## Weak-field one-photon yields from a stationary state are independent of the spectral phase

### Conventions and statement

A closed system with a time-independent Hamiltonian $H_0$ meets a classical pulse of fixed linear polarization. In the dipole approximation $H(t)=H_0-\mu\,\mathcal E(t)$, where $\mu$ is the dipole component along the polarization. The real field vanishes as $t\to\pm\infty$ and has the spectrum

$$\tilde{\mathcal E}(\omega)=\int_{-\infty}^{\infty}\mathcal E(t)\,e^{i\omega t}\,dt=|\tilde{\mathcal E}(\omega)|\,e^{i\varphi(\omega)},\qquad \tilde{\mathcal E}(-\omega)=\tilde{\mathcal E}^*(\omega).$$

The function $\varphi$ is the spectral phase.

Energies are measured from the lowest break-up threshold, so the bound states $|a\rangle$ have $E_a<0$. The continuum states $|E,q,-\rangle$ obey incoming-wave boundary conditions: a packet built from them becomes, at late times, a packet of free fragments in channel $q$. The label $q$ specifies the internal states of the fragments and their partial wave. The normalization is $\langle E,q,-|E',q',-\rangle=\delta(E-E')\,\delta_{qq'}$, and we write

$$d_{qa}(E)=\langle E,q,-|\mu|a\rangle,\qquad \omega_a=\frac{E-E_a}{\hbar}.$$

The system starts in its bound states, with the interaction-picture density matrix $\rho=\sum_{ab}\rho_{ab}|a\rangle\langle b|$. Let $p_q(E)\,dE$ be the probability of finding fragments in channel $q$ and in the interval $dE$ after the pulse. We shall prove that, to second order in the field (first order in the amplitude),

$$p_q(E)=\frac1{\hbar^2}\sum_{ab}\rho_{ab}\,d_{qa}\,d_{qb}^*\,\tilde{\mathcal E}(\omega_a)\,\tilde{\mathcal E}^*(\omega_b).\tag{1}$$

A stationary initial state, $[\rho,H_0]=0$, is an eigenstate or a mixture of eigenstates. In a suitable basis of each degenerate level it has $\rho_{ab}=w_a\delta_{ab}$, and then

$$p_q(E)=\frac1{\hbar^2}\sum_a w_a\,|d_{qa}(E)|^2\,|\tilde{\mathcal E}(\omega_a)|^2.\tag{2}$$

**The spectral phase is absent from (2), and hence from every yield and branching ratio formed from it.**

For a superposition $c_1|1\rangle+c_2|2\rangle$, Eq. (1) contains in addition the cross term

$$\frac{2}{\hbar^2}\,\big|c_1c_2\,d_{q1}d_{q2}\,\tilde{\mathcal E}(\omega_1)\tilde{\mathcal E}(\omega_2)\big|\cos\big[\varphi(\omega_1)-\varphi(\omega_2)+\theta_q\big],\tag{3}$$

with $\theta_q=\arg(c_1c_2^*d_{q1}d_{q2}^*)$. Phase control of $p_q(E)$ at this order therefore requires coherence between states of different energy, both coupled to channel $q$, and a spectrum that covers both frequencies.

### First derivation: the transition amplitude

Start in one state $|a\rangle$ and define the continuum amplitude

$$c_{qa}(E,t)=e^{iEt/\hbar}\langle E,q,-|\psi(t)\rangle .$$

Projecting the Schrödinger equation on $\langle E,q,-|$ removes $H_0$ and leaves

$$i\hbar\,\frac{\partial c_{qa}}{\partial t}=-\mathcal E(t)\,e^{iEt/\hbar}\,\langle E,q,-|\mu|\psi(t)\rangle .$$

The right side already carries one power of the field. To first order we may insert the unperturbed state $e^{-iE_at/\hbar}|a\rangle$ there. Bound and continuum states are orthogonal, so the amplitude starts from zero, and

$$c_{qa}(E,t)=\frac{i}{\hbar}\,d_{qa}(E)\int_{-\infty}^{t}\mathcal E(t')\,e^{i\omega_at'}\,dt' .\tag{4}$$

As $t\to\infty$ the integral becomes the Fourier transform:

$$c_{qa}(E,\infty)=\frac{i}{\hbar}\,d_{qa}(E)\,\tilde{\mathcal E}(\omega_a).\tag{5}$$

By the boundary condition on $|E,q,-\rangle$, this is the amplitude for free fragments in channel $q$. A given final energy is reached from $|a\rangle$ through a single Fourier component, whose phase drops out of the squared modulus.

The Schrödinger equation is linear, so the initial state $\sum_a c_a|a\rangle$ gives

$$p_q(E)=\frac1{\hbar^2}\Big|\sum_a c_a\,d_{qa}\,\tilde{\mathcal E}(\omega_a)\Big|^2 .$$

Averaging over an ensemble replaces $c_ac_b^*$ by $\rho_{ab}$. This proves (1) and with it (2).

### Second derivation: time-translation symmetry and steady flux

Here a symmetry fixes the way the spectrum enters, and a stationary problem fixes the coefficient.

**The symmetry.** Choose a smooth weight $f(E)\ge0$ and define the yield

$$Y=\int f(E)\,p_q(E)\,dE=\mathrm{Tr}\,(FS\rho S^\dagger),\qquad F=\int f(E)\,|E,q,-\rangle\langle E,q,-|\,dE ,$$

where $S$ is the full interaction-picture propagator from $t=-\infty$ to $t=\infty$. Delay the pulse by a time $s$. Since $H_0$ does not depend on time, $S$ becomes $e^{iH_0s/\hbar}Se^{-iH_0s/\hbar}$. The outer exponentials cancel in the trace because $F$ commutes with $H_0$. The delay is thus equivalent to the replacement

$$\rho_{ab}\to\rho_{ab}\,e^{i\Delta_{ab}s},\qquad \Delta_{ab}=\frac{E_b-E_a}{\hbar}.\tag{6}$$

The yield is non-negative and vanishes at zero field, so it has no term linear in the field. Its leading term is a quadratic form in the field, linear in $\rho$:

$$Y=\sum_{ab}\rho_{ab}\iint K_{ab}(\omega,\omega')\,\tilde{\mathcal E}(\omega)\,\tilde{\mathcal E}^*(\omega')\,d\omega\,d\omega' .$$

Because the field is real, we may impose $K_{ab}(\omega,\omega')=K_{ab}(-\omega',-\omega)$, which makes the kernel unique. The delay multiplies $\tilde{\mathcal E}(\omega)$ by $e^{i\omega s}$, and this must have the same effect as (6) for every pulse and every $\rho$. Differentiating both versions at $s=0$ gives

$$(\omega-\omega'-\Delta_{ab})\,K_{ab}(\omega,\omega')=0 .$$

Hence $K_{ab}$ is proportional to $\delta(\omega-\omega'-\Delta_{ab})$. With the variable $E=E_a+\hbar\omega$, the delta function sets $\omega=\omega_a$ and $\omega'=\omega_b$. The symmetry of the kernel maps $E$ to $E_a+E_b-E$, so the integral can be folded about the midpoint:

$$Y=\sum_{ab}\rho_{ab}\int_{(E_a+E_b)/2}^{\infty}\kappa_{ab}(E)\,\tilde{\mathcal E}(\omega_a)\,\tilde{\mathcal E}^*(\omega_b)\,dE .\tag{7}$$

The functions $\kappa_{ab}$ do not depend on the pulse. For a stationary $\rho$ each term has $\omega_a=\omega_b$, which already proves the independence of $\varphi$.

**The coefficient.** Any convenient pulse now determines $\kappa_{aa}$. Take $\mathcal E=g(t)\,\mathrm{Re}(Ae^{-i\Omega t})$ with a real envelope $g$, and let $T=\int g^2dt$. As the envelope is stretched, the positive-frequency spectrum concentrates at $\Omega$, and Parseval's theorem gives $\int|\tilde{\mathcal E}|^2dE\to\pi\hbar|A|^2T/2$. For the initial state $|a\rangle$, Eq. (7) then describes a constant rate

$$\Gamma=\frac YT=\frac{\pi\hbar}{2}\,\kappa_{aa}(E)\,|A|^2,\qquad E=E_a+\hbar\Omega .\tag{8}$$

The same rate follows from the steady driven state $e^{-iE_at/\hbar}\big(|a\rangle+e^{-i\Omega t}|\chi\rangle+e^{i\Omega t}|\chi'\rangle\big)$. The part $|\chi'\rangle$ lies below threshold and carries no flux. The part $|\chi\rangle$ obeys

$$(E-H_0+i\eta)\,|\chi\rangle=-\tfrac12A\,\mu|a\rangle ,\tag{9}$$

where $\eta\to0^+$ selects outgoing waves. A finite $\eta$ removes probability from $|\chi\rangle$ at the rate $2\eta/\hbar$, and in the steady state removal balances production. Therefore

$$\Gamma=\lim_{\eta\to0^+}\frac{2\eta}{\hbar}\langle\chi|F|\chi\rangle=\frac{|A|^2}{2\hbar}\lim_{\eta\to0^+}\int_0^\infty\frac{\eta\,f(E')\,|d_{qa}(E')|^2}{(E-E')^2+\eta^2}\,dE'=\frac{\pi}{2\hbar}\,f(E)\,|d_{qa}(E)|^2|A|^2\tag{10}$$

for $E>0$, and $\Gamma=0$ for $E<0$. Comparison with (8) gives $\kappa_{aa}=f|d_{qa}|^2/\hbar^2$.

For a pair of states, drive at both frequencies $\omega_a$ and $\omega_b$ with amplitudes $A_a$ and $A_b$; for a degenerate pair the two drives are one and the same. The source in (9) at energy $E$ becomes $-\tfrac12\mu\,(c_aA_a|a\rangle+c_bA_b|b\rangle)$, and it produces the rate

$$\frac{\pi}{2\hbar}\,f\,\big|c_aA_ad_{qa}+c_bA_bd_{qb}\big|^2 .$$

In (7) the coefficient of $c_ac_b^*A_aA_b^*T$ is $\pi\hbar\kappa_{ab}/2$. Matching the two gives $\kappa_{ab}=f\,d_{qa}d_{qb}^*/\hbar^2$. Since $f$ is arbitrary, (7) reduces to (1).

### What each route assumes

**Both routes** assume a closed system with constant $H_0$, a bound initial state, dipole coupling to one real field of fixed polarization, and the lowest order in that field. Both evaluate, after the pulse, an observable that commutes with $H_0$.

**The first route** uses the scattering states from the outset and replaces the driven state by the unperturbed one in the coupling term. It needs no steady state, and it supplies the amplitude with its phase at every time. The limit $t\to\infty$ is essential to it. A delay changes $\varphi$ without changing $|\tilde{\mathcal E}|$, yet it can move the pulse beyond the upper limit of the integral (4).

**The second route** reaches (7) from the delay symmetry and the existence of an expansion in the field, without any matrix element. Its conclusion thus covers every non-negative observable that commutes with $H_0$ and vanishes on the bound states. To identify the coefficient it further assumes that $\kappa_{ab}$ and $d_{qa}$ are continuous at the energy considered, and that a long pulse establishes the steady outgoing solution. Equation (6) involves no expansion, so a delay leaves the yield from a stationary state unchanged at any field strength.

### Photodetachment of H⁻ by a chirped pulse

Consider an H⁻ ion from a hydrogen process plasma, taken as isolated. We model it as one electron of mass $m$ and charge $-e_0$, bound to a fixed, inert core by a zero-range potential with an assumed binding energy $B$ = 0.75 eV. The numbers below belong to this model. Its single bound state is

$$\psi_0=N\,\frac{e^{-\gamma r}}{r},\qquad N^2=\frac{\gamma}{2\pi},\qquad B=\frac{\hbar^2\gamma^2}{2m}.$$

The operator $\mu=-e_0z$ leads to one channel, the p wave, on which the potential does not act. With $E=\hbar^2k^2/2m$ its state is $\sqrt{2mk/\pi\hbar^2}\,j_1(kr)\,Y_{10}$. The angular integral is $\sqrt{4\pi/3}$, and the radial integral is $\int_0^\infty r^2j_1(kr)e^{-\gamma r}dr=2k/D^2$ with $D=\gamma^2+k^2$. The first route thus uses

$$|d(E)|^2=\frac{16\,me_0^2\,\gamma k^3}{3\pi\hbar^2D^4}=\frac{4\hbar^2e_0^2}{3\pi m}\,\frac{B^{1/2}E^{3/2}}{(B+E)^4}.\tag{11}$$

On the second route, put $\chi=u(r)\cos\theta/r$ in (9), which becomes

$$u''+k^2u-\frac{2u}{r^2}=\frac{me_0AN}{\hbar^2}\,r\,e^{-\gamma r}.$$

The solution that is regular at the origin and outgoing at infinity is

$$u=\frac{me_0AN}{\hbar^2D}\left\{re^{-\gamma r}+\frac2D\left[\Big(\gamma+\frac1r\Big)e^{-\gamma r}-\Big(\frac1r-ik\Big)e^{ikr}\right]\right\}.$$

Its flux through a large sphere is $8me_0^2\gamma k^3|A|^2/(3\hbar^3D^4)$, which equals (10) with $f=1$ and the matrix element (11).

Now take the linearly chirped pulse

$$\mathcal E(t)=\mathcal E_0\,\mathrm{Re}\left\{\frac{\tau}{\sqrt{\tau^2-i\beta}}\exp\left[-\frac{t^2}{2(\tau^2-i\beta)}-i\omega_0t\right]\right\}.$$

Its envelope has the width $\tau_\beta=\tau\sqrt{1+\beta^2/\tau^4}$ and the peak value $\mathcal E_0\sqrt{\tau/\tau_\beta}$. Its spectrum is $G(\omega)+G^*(-\omega)$, with

$$G(\omega)=\sqrt{\frac\pi2}\;\mathcal E_0\tau\,\exp\left[-\tfrac12(\tau^2-i\beta)(\omega-\omega_0)^2\right].$$

Choose $\hbar\omega_0$ = 1.5 eV, $\tau$ = 5 fs and $\mathcal E_0$ = 10⁸ V/m. Above threshold the ratio $|G(-\omega)/G(\omega)|$ is at most $\exp(-2B\omega_0\tau^2/\hbar)$ = 4.1 × 10⁻⁵⁷, and we drop the second term. The chirp then enters through $\varphi=\beta(\omega-\omega_0)^2/2$ alone, and (2) gives

$$p(E)=\frac{\pi\mathcal E_0^2\tau^2}{2\hbar^2}\,|d(E)|^2\,e^{-\tau^2(\omega-\omega_0)^2},\qquad \hbar\omega=E+B.\tag{12}$$

At $E_*=\hbar\omega_0-B+\hbar/\tau$ = 0.882 eV, Eq. (12) gives 0.00109 eV⁻¹. The last column of the table is found instead by integrating (4) numerically over time, for the part of the field that rotates as $e^{-i\omega_0t}$.

| $\beta$ (fs²) | $\tau_\beta$ (fs) | Peak envelope / $\mathcal E_0$ | $p(E_*)$ (eV⁻¹) |
|---|---|---|---|
| 0 | 5 | 1 | 0.00109 |
| 50 | 11.2 | 0.669 | 0.00109 |
| −100 | 20.6 | 0.492 | 0.00109 |

Integrating (12) over energy gives a detachment probability of 7.58 × 10⁻⁴ for every $\beta$. With a single bound state, the model admits no cross term (3).

The step from (4) to (5), the limit $t\to\infty$, is where the chirp drops out of the probability. The figure follows $|c(E_*,t)|^2$ from (4) in time for the three pulses of the table, which share the same $|\tilde{\mathcal E}(\omega)|$, at $E_*$ = 0.882 eV. While the field acts, the curves depend strongly on $\beta$, but after the pulse all three settle at the value 0.00109 eV⁻¹ given by (12).

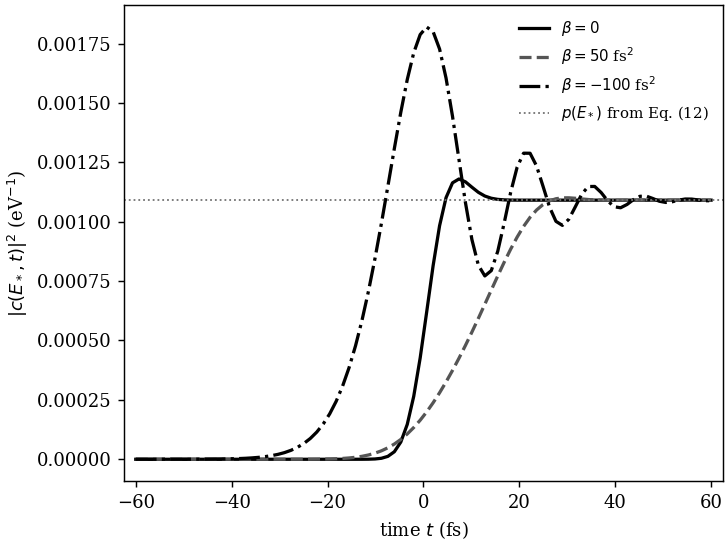

The chirp survives in the amplitude (5). At large $r$ the outgoing wave has the phase $kr-Et/\hbar+\varphi(\omega)$, up to a constant, and this phase is stationary in $E$ at

$$t=\frac{mr}{\hbar k}+\beta\,(\omega-\omega_0).$$

The chirp therefore shifts the time at which electrons of each energy arrive, while their probability $p(E)$ stays the same.